\section*{Pyroelectric coefficient of a GaN film on sapphire: the correction for a substrate that yields}

\subsection*{Problem}

A $c$-plane GaN film of thickness $h_f=4\,\mu$m is bonded to a $c$-plane sapphire substrate of thickness $h_s=400\,\mu$m. The short-circuit pyroelectric coefficient of a free wurtzite crystal is
\begin{equation}
p_{\rm free}=p_0+2e_{31}\alpha_a+e_{33}\alpha_c ,
\label{eq:free}
\end{equation}
and that of a film which follows the thermal expansion of its substrate is
\begin{equation}
p_{\rm cl}=p_0+2e_{31}\alpha_s+e_{33}\left[\alpha_c+2\frac{C_{13}}{C_{33}}(\alpha_a-\alpha_s)\right].
\label{eq:clamped}
\end{equation}
Here $p_0$ is the pyroelectric coefficient at fixed strain, $e_{31}$ and $e_{33}$ are the proper piezoelectric constants, and $C_{ij}$ are the stiffnesses of the film at fixed field. The coefficients $\alpha_a$ and $\alpha_c$ give the stress-free expansion of the film at zero field along $a$ and $c$, and $\alpha_s$ gives the stress-free in-plane expansion of the substrate.

Equation~\eqref{eq:clamped} assumes that the substrate expands as though the film were absent.
\begin{enumerate}
\item[(a)] Derive both coefficients and identify the step at which this assumption enters.
\item[(b)] Drop the assumption and find the pyroelectric coefficient of the film on a substrate of finite thickness.
\item[(c)] Extract the first correction to Eq.~\eqref{eq:clamped}, separate its causes, and find the next term and an upper bound.
\item[(d)] Evaluate the correction for the film on sapphire.
\end{enumerate}

\subsection*{Premises and conventions}

The $z$ axis points along the polar $+c$ direction of the film. The substrate fills $-h_s<z<0$ and the film fills $0<z<h_f$. At a reference temperature $T_0$ the plate is flat and free of stress. The temperature change $\theta=T-T_0$ is uniform and quasistatic. All equations are linearised in $\theta$, so the coefficients refer to $T_0$. The constitutive laws are local, with no strain-gradient terms. The stiffness matrices are positive definite and the permittivity is positive.

The film is an insulator whose internal charge does not change with $\theta$. Its two faces carry electrodes that have no stiffness and are connected by a short circuit. The substrate is taken to be non-piezoelectric, with a threefold axis along $z$. The interface does not slip, and no external load acts on the plate.

The plate is much wider than it is thick. We treat the region away from the edges, where stress, strain and field depend on $z$ alone. By Saint-Venant's principle, the condition of a free edge is imposed on the resultant force and the resultant moment.

Strains are written $S_i$ and stresses $\sigma_i$, in Voigt notation, with tension positive. The field along $z$ is $E$. The symbol $D$ denotes the change from the reference state of the electric displacement flux along $+z$, per unit \emph{reference} area. A lower electrode of reference area $A_0$ thus gains the charge $A_0D$, and the pyroelectric coefficient is $p=dD/d\theta$.

This definition fixes the meaning of $e_{31}$. If $P$ is the polarisation referred to the actual area, the flux per reference area at zero field is $P(1+S_1+S_2)$. Its derivative with respect to $S_1$ in the reference state is $\partial P/\partial S_1+P$, which is the proper constant $e_{31}$. The change of electrode area is therefore contained in $e_{31}$ and needs no separate term.

\subsection*{Solution to (a): where the assumption enters}

Both layers and the thermal load are invariant under a rotation by one third of a turn about $z$. Hence $S_1=S_2\equiv S$ and $\sigma_1=\sigma_2\equiv\sigma$, and the shear components vanish. Mechanical equilibrium requires $d\sigma_3/dz=0$, and the faces are unloaded, so $\sigma_3=0$ in both layers. The constitutive equations of the wurtzite film become
\begin{equation}
\sigma=(C_{11}+C_{12})(S-\alpha_a\theta)+C_{13}(S_3-\alpha_c\theta)-e_{31}E ,
\label{eq:s1}
\end{equation}
\begin{equation}
0=2C_{13}(S-\alpha_a\theta)+C_{33}(S_3-\alpha_c\theta)-e_{33}E ,
\label{eq:s3}
\end{equation}
\begin{equation}
D=p_0\theta+2e_{31}S+e_{33}S_3+\epsilon_{33}E ,
\label{eq:D}
\end{equation}
where $\epsilon_{33}$ is the permittivity at fixed strain. Equation~\eqref{eq:s3} gives the strain along the polar axis,
\begin{equation}
S_3=\alpha_c\theta-2\frac{C_{13}}{C_{33}}(S-\alpha_a\theta)+\frac{e_{33}}{C_{33}}E .
\label{eq:S3}
\end{equation}
Substitution in Eqs.~\eqref{eq:s1} and \eqref{eq:D} leaves
\begin{equation}
\sigma=M_f(S-\alpha_a\theta)-e^*E ,
\label{eq:sred}
\end{equation}
\begin{equation}
D=(p_0+2e_{31}\alpha_a+e_{33}\alpha_c)\,\theta+2e^*(S-\alpha_a\theta)+\epsilon^*E ,
\label{eq:Dred}
\end{equation}
with the biaxial modulus, effective piezoelectric constant and effective permittivity
\begin{equation}
M_f=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}},\qquad
e^*=e_{31}-\frac{C_{13}}{C_{33}}e_{33},\qquad
\epsilon^*=\epsilon_{33}+\frac{e_{33}^2}{C_{33}} .
\label{eq:eff}
\end{equation}

In a free, short-circuited crystal $\sigma=0$ and $E=0$. Equation~\eqref{eq:sred} then gives $S=\alpha_a\theta$, and Eq.~\eqref{eq:Dred} gives Eq.~\eqref{eq:free}.

In the film, Gauss's law makes $D$ independent of $z$, and the short circuit makes the thickness average of $E$ zero. Let $\bar S_f$ be the in-plane strain averaged over the film thickness. The average of Eq.~\eqref{eq:Dred}, differentiated with respect to $\theta$, is
\begin{equation}
p=p_{\rm free}+2e^*\left(\frac{d\bar S_f}{d\theta}-\alpha_a\right).
\label{eq:master}
\end{equation}
No value of the in-plane strain has been used to reach Eq.~\eqref{eq:master}. \textbf{The assumption enters at the next step}, where one sets $\bar S_f=\alpha_s\theta$. This gives
\begin{equation}
p_{\rm cl}=p_{\rm free}+\Delta ,\qquad \Delta=2e^*(\alpha_s-\alpha_a),
\label{eq:Delta}
\end{equation}
which is Eq.~\eqref{eq:clamped} once $e^*$ is written out. We call $\Delta$ the clamping shift.

The assumed strain leaves a force unbalanced. By Eq.~\eqref{eq:sred} the film carries a force $M_fh_f(\alpha_s-\alpha_a)\theta$ per unit edge length, whereas a substrate with strain $\alpha_s\theta$ carries none. For $\alpha_s\ne\alpha_a$, a substrate of finite stiffness must therefore deform to supply the opposite force. Since the film lies on one side of it, the substrate must also supply a moment.

\subsection*{Solution to (b): the plate in equilibrium}

\paragraph{Strain profile.}
For strains that depend on $z$ alone, compatibility requires $d^2S/dz^2=0$ in each layer. The bonded interface makes the displacements continuous, so one linear function describes both layers:
\begin{equation}
S(z)=\bar S_f+\kappa\left(z-\frac{h_f}{2}\right).
\label{eq:profile}
\end{equation}
The corresponding displacements are $u_x=xS(z)$, $u_y=yS(z)$ and $u_z=\int S_3\,dz-\kappa(x^2+y^2)/2$, for which all shear strains vanish. Thus $\kappa$ is the curvature of the plate, and it is positive when the film side is convex. The mid-planes of the layers are a distance $d=(h_f+h_s)/2$ apart, so the mean strain $\bar S_s$ of the substrate obeys
\begin{equation}
\bar S_f-\bar S_s=\kappa d .
\label{eq:compat}
\end{equation}

\paragraph{Field and stress.}
The strain now varies across the film while $D$ remains uniform. Subtracting from Eq.~\eqref{eq:Dred} its own average gives the internal field,
\begin{equation}
E(z)=-\frac{2e^*\kappa}{\epsilon^*}\left(z-\frac{h_f}{2}\right).
\end{equation}
With this field, Eq.~\eqref{eq:sred} gives the stress in the film,
\begin{equation}
\sigma_f(z)=M_f(\bar S_f-\alpha_a\theta)+M_f'\kappa\left(z-\frac{h_f}{2}\right),\qquad
M_f'=M_f+\frac{2e^{*2}}{\epsilon^*} .
\label{eq:sf}
\end{equation}
The film therefore stretches with the modulus $M_f$ and bends with the modulus $M_f'$. The same elimination of $S_3$ in the substrate, without piezoelectric terms, gives
\begin{equation}
\sigma_s(z)=M_s(\bar S_s-\alpha_s\theta)+M_s\kappa\left(z+\frac{h_s}{2}\right),\qquad
M_s=C^s_{11}+C^s_{12}-\frac{2(C^s_{13})^2}{C^s_{33}} ,
\label{eq:ss}
\end{equation}
where $C^s_{ij}$ are the stiffnesses of the substrate. The elastic energy density of either layer at $\sigma_3=0$ and zero field is its biaxial modulus times the square of its elastic in-plane strain. Positive definiteness thus makes $M_f$ and $M_s$ positive, and with them $M_f'$.

\paragraph{Force and moment.}
Let $N$ be the force per unit edge length in the film. The terms in $\kappa$ integrate to zero across each layer, so the vanishing of the total force reads
\begin{equation}
N=M_fh_f(\bar S_f-\alpha_a\theta)=-M_sh_s(\bar S_s-\alpha_s\theta).
\label{eq:force}
\end{equation}
The forces $N$ and $-N$ act at the two mid-planes and form a couple $Nd$. Each layer adds its own bending moment, so the vanishing of $\int z\,\sigma\,dz$ over the plate reads
\begin{equation}
Nd+B\kappa=0,\qquad B=\frac{M_f'h_f^3+M_sh_s^3}{12} .
\label{eq:moment}
\end{equation}
Insert $\bar S_f$ and $\bar S_s$ from Eq.~\eqref{eq:force}, and $\kappa$ from Eq.~\eqref{eq:moment}, into Eq.~\eqref{eq:compat}:
\begin{equation}
N\left(\frac{1}{M_fh_f}+\frac{1}{M_sh_s}+\frac{d^2}{B}\right)=(\alpha_s-\alpha_a)\,\theta .
\label{eq:series}
\end{equation}
The thermal mismatch is shared among three compliances in series: stretching of the film, stretching of the substrate and bending of the plate. The assumption behind Eq.~\eqref{eq:clamped} amounts to deleting the second and the third.

\paragraph{Pyroelectric coefficient.}
Introduce the ratios
\begin{equation}
r=\frac{h_f}{h_s},\qquad m=\frac{M_f}{M_s},\qquad m'=\frac{M_f'}{M_s} .
\end{equation}
Equations~\eqref{eq:force} and \eqref{eq:series} give $\bar S_f-\alpha_a\theta=f\,(\alpha_s-\alpha_a)\theta$, where the fraction of the mismatch taken up by the film is
\begin{equation}
f=\frac{1}{1+g},\qquad g=mr+\frac{3mr(1+r)^2}{1+m'r^3} .
\label{eq:f}
\end{equation}
Equation~\eqref{eq:master} then yields
\begin{equation}
p=p_{\rm free}+f\Delta ,\qquad \delta p\equiv p-p_{\rm cl}=-(1-f)\,\Delta .
\label{eq:p}
\end{equation}
Equivalently, Eq.~\eqref{eq:clamped} keeps its form if $\alpha_s$ is replaced by
\begin{equation}
\alpha_{\rm eff}=\alpha_s-(1-f)(\alpha_s-\alpha_a).
\label{eq:aeff}
\end{equation}
The curvature follows from Eq.~\eqref{eq:moment}:
\begin{equation}
\frac{d\kappa}{d\theta}=-\frac{6mr(1+r)f}{1+m'r^3}\,\frac{\alpha_s-\alpha_a}{h_s} .
\label{eq:kappa}
\end{equation}

As $r\to0$, $f\to1$ and Eq.~\eqref{eq:clamped} is recovered. As $r\to\infty$, $f\to0$ and Eq.~\eqref{eq:free} is recovered. Since $g>0$, we have $0<f<1$ at every finite thickness ratio, so for $\Delta\ne0$ the coefficient $p$ lies between $p_{\rm free}$ and $p_{\rm cl}$.

\subsection*{Solution to (c): the first correction}

\paragraph{Expansion.}
For a thin film, $g=4mr+6mr^2+O(r^3)$. Inserting this in $1-f=g-g^2+O(g^3)$ gives
\begin{equation}
1-f=4mr-(16m^2-6m)\,r^2+O(r^3).
\label{eq:expand}
\end{equation}
The first correction to Eq.~\eqref{eq:clamped} is therefore
\begin{equation}
\boxed{\;\delta p^{(1)}=-4mr\,\Delta
=-8\,\frac{M_fh_f}{M_sh_s}\left(e_{31}-\frac{C_{13}}{C_{33}}e_{33}\right)(\alpha_s-\alpha_a)\;}
\label{eq:first}
\end{equation}
It opposes the clamping shift and does not contain $p_0$. The second term of Eq.~\eqref{eq:expand}, divided by the first, is $-(4m-3/2)\,r$. The internal field of the bent film acts through $m'$. Because $\partial f/\partial m'=3mr^4+O(r^5)$, it first affects $p$ at fourth order in $r$.

\paragraph{Origin of the factor 4.}
To lowest order in $r$, $d=h_s/2$ and $B=M_sh_s^3/12$. Equation~\eqref{eq:moment} then gives Stoney's relation $\kappa=-6N/(M_sh_s^2)$, and Eq.~\eqref{eq:ss} becomes
\begin{equation}
\sigma_s(z)=-\frac{N}{h_s}\left(4+\frac{6z}{h_s}\right).
\end{equation}
The mean of this stress is $-N/h_s$. At the interface, $z=0$, bending adds $-3N/h_s$. The surface to which the film is bonded thus has the elastic strain $-4N/(M_sh_s)$. With the lowest-order force $N=M_fh_f(\alpha_s-\alpha_a)\theta$, this strain is $-4mr(\alpha_s-\alpha_a)\theta$, and Eq.~\eqref{eq:master} returns Eq.~\eqref{eq:first}. One quarter of the first correction comes from stretching of the substrate and three quarters come from bending.

Suppose instead that a moment applied at the edge holds the plate flat while leaving it free to expand in its plane. Then $\kappa=0$ replaces Eq.~\eqref{eq:moment}, the term $d^2/B$ drops out of Eq.~\eqref{eq:series}, and
\begin{equation}
f_{\rm flat}=\frac{1}{1+mr},\qquad \delta p^{(1)}_{\rm flat}=-mr\,\Delta .
\label{eq:flat}
\end{equation}
At first order, the two ways of mounting the same sample give corrections that differ by a factor of 4.

\paragraph{Relation to the curvature.}
For the unloaded plate, Eq.~\eqref{eq:kappa} reduces at lowest order to $d\kappa/d\theta=-6mr(\alpha_s-\alpha_a)/h_s$. Eliminating the mismatch from Eq.~\eqref{eq:first} gives, to the same order,
\begin{equation}
\delta p^{(1)}=\frac{4}{3}\,e^*h_s\,\frac{d\kappa}{d\theta} .
\end{equation}
The first correction is thus fixed by $e^*$, the substrate thickness and the change of curvature with temperature, without separate knowledge of the expansion coefficients.

\paragraph{Upper bound.}
Equation~\eqref{eq:f} gives $1-f<g<mr\,[1+3(1+r)^2]$. The strain $S_1=-S_2$ has a positive elastic energy, which requires $C_{12}<C_{11}$. Equation~\eqref{eq:eff} then gives $M_f<2C_{11}$, and so
\begin{equation}
\left|\frac{\delta p}{\Delta}\right|=1-f<\frac{2C_{11}}{M_s}\,r\left[1+3(1+r)^2\right].
\label{eq:bound}
\end{equation}
This bound involves the thickness ratio, one stiffness of the film and the biaxial modulus of the substrate.

\subsection*{Solution to (d): size of the correction}

\paragraph{Data.}
The compiled values for GaN are $C_{11}=390$ GPa and $C_{33}=398$ GPa (Oses 2018), together with $\alpha_c=3.17$ ppm/K and a static dielectric constant of $10.4$ along $c$ (Ioffe Institute). We take the latter as $\epsilon_{33}/\epsilon_0$, with $\epsilon_0$ the vacuum permittivity. The compiled values for sapphire are $C^s_{11}=497.4$ GPa (Liu 2023) and $C^s_{12}=162.8$ GPa, $C^s_{13}=116$ GPa and $C^s_{33}=500.9$ GPa (Oses 2018). All are taken to apply at $T_0$.

The remaining inputs are assumed parameters of a model film and substrate: $C_{12}=140$ GPa, $C_{13}=100$ GPa, $e_{31}=-0.4$ C/m$^2$, $e_{33}=0.7$ C/m$^2$, $\alpha_a=5$ ppm/K and $\alpha_s=7$ ppm/K. Results that depend on them are results for this model. We quote $p-p_0$, so no value of $p_0$ is needed.

\paragraph{Uncorrected coefficients.}
Equations~\eqref{eq:eff}, \eqref{eq:sf} and \eqref{eq:ss} give $M_f=480$ GPa, $M_f'=487$ GPa, $M_s=606$ GPa and $e^*=-0.576$ C/m$^2$. The ratios are $m=0.791$, $m'=0.803$ and $r=0.010$. Equations~\eqref{eq:free} and \eqref{eq:clamped} give
\begin{equation}
p_{\rm free}-p_0=-1.78\ \mu\mathrm{C\,m^{-2}K^{-1}},\qquad
p_{\rm cl}-p_0=-4.08\ \mu\mathrm{C\,m^{-2}K^{-1}} .
\end{equation}
The clamping shift is $\Delta=-2.30\ \mu\mathrm{C\,m^{-2}K^{-1}}$. It is negative because $e^*<0$ and $\alpha_s>\alpha_a$ in the model.

\paragraph{Correction.}
The first-order fraction is $4mr=3.16$\,\%, and Eq.~\eqref{eq:first} gives
\begin{equation}
\delta p^{(1)}=+0.0729\ \mu\mathrm{C\,m^{-2}K^{-1}} .
\end{equation}
This is $1.78$\,\% of the magnitude of $p_{\rm cl}-p_0$. The unexpanded Eqs.~\eqref{eq:f} and \eqref{eq:p} give $1-f=3.11$\,\% and $\delta p=+0.0717\ \mu\mathrm{C\,m^{-2}K^{-1}}$, so the first-order term exceeds the whole correction by $1.7$\,\% of its value. The corrected coefficient is
\begin{equation}
p-p_0=-4.01\ \mu\mathrm{C\,m^{-2}K^{-1}} .
\end{equation}

By Eq.~\eqref{eq:aeff}, the film expands in its plane with $\alpha_{\rm eff}=6.94$ ppm/K in place of $7$ ppm/K. Equation~\eqref{eq:kappa} gives $d\kappa/d\theta=-0.232\ \mathrm{km^{-1}K^{-1}}$, so heating makes the film side concave. If the plate is held flat, Eq.~\eqref{eq:flat} reduces the first correction to $+0.0182\ \mu\mathrm{C\,m^{-2}K^{-1}}$.

The bound \eqref{eq:bound} uses none of the assumed parameters. With the compiled stiffnesses and the given thicknesses, it shows that the yielding of the substrate removes less than $5.22$\,\% of the clamping shift.

\paragraph{Dependence on substrate thickness.}
The table keeps $h_f=4\,\mu$m. It lists $1-f$ from Eq.~\eqref{eq:expand} through first and second order and from the unexpanded Eq.~\eqref{eq:f}, followed by $\delta p$ from Eq.~\eqref{eq:p}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$h_s$ & first order & second order & unexpanded & $\delta p$\\
($\mu$m) & (\%) & (\%) & (\%) & ($\mu\mathrm{C\,m^{-2}K^{-1}}$)\\
\hline
1000 & 1.27 & 1.26 & 1.26 & 0.0290\\
400 & 3.16 & 3.11 & 3.11 & 0.0717\\
100 & 12.7 & 11.8 & 11.8 & 0.273\\
40 & 31.6 & 26.4 & 26.8 & 0.617\\
\hline
\end{tabular}
\end{center}

In each row the first-order value lies above the unexpanded one. The logarithmic derivative of the bending term of $g$ with respect to $r$ is $1/r+2/(1+r)-3m'r^2/(1+m'r^3)$, which is positive for $m'r^3<1/2$. In that range, which includes the whole table, $1-f$ falls steadily as the substrate is made thicker. Solving Eq.~\eqref{eq:f} for $1-f=1$\,\% gives $h_s=1.26$ mm. For the model film on an unloaded substrate thicker than this, Eq.~\eqref{eq:clamped} is in error by less than $1$\,\% of the clamping shift.

The unexpanded fraction $1-f$ merges with the first-order line $4mr$ on thick substrates and falls increasingly below it on thin ones, as the plot against $h_s$ shows for the model film with $h_f=4\,\mu$m and $m=0.791$. It stays under the bound \eqref{eq:bound} throughout and crosses the marked level of $1$\,\% at $h_s=1259\,\mu$m. The lowest curve is $1-f_{\rm flat}$ from Eq.~\eqref{eq:flat} for the plate held flat, which on thick substrates is smaller than $1-f$ by a factor approaching 4.

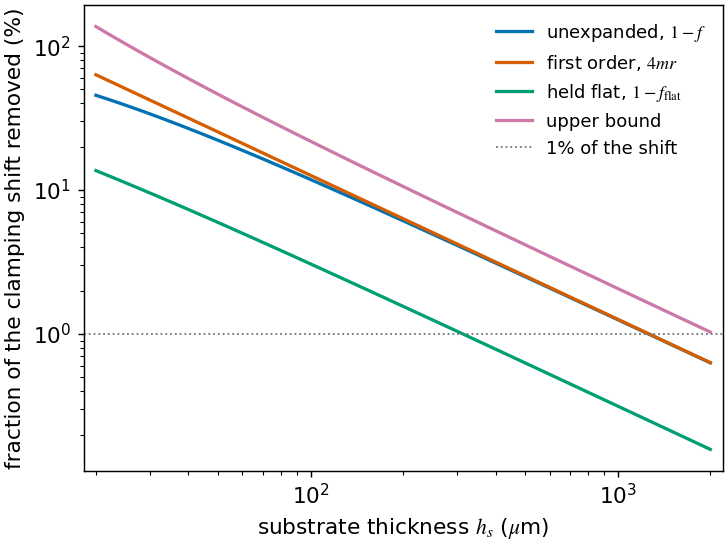

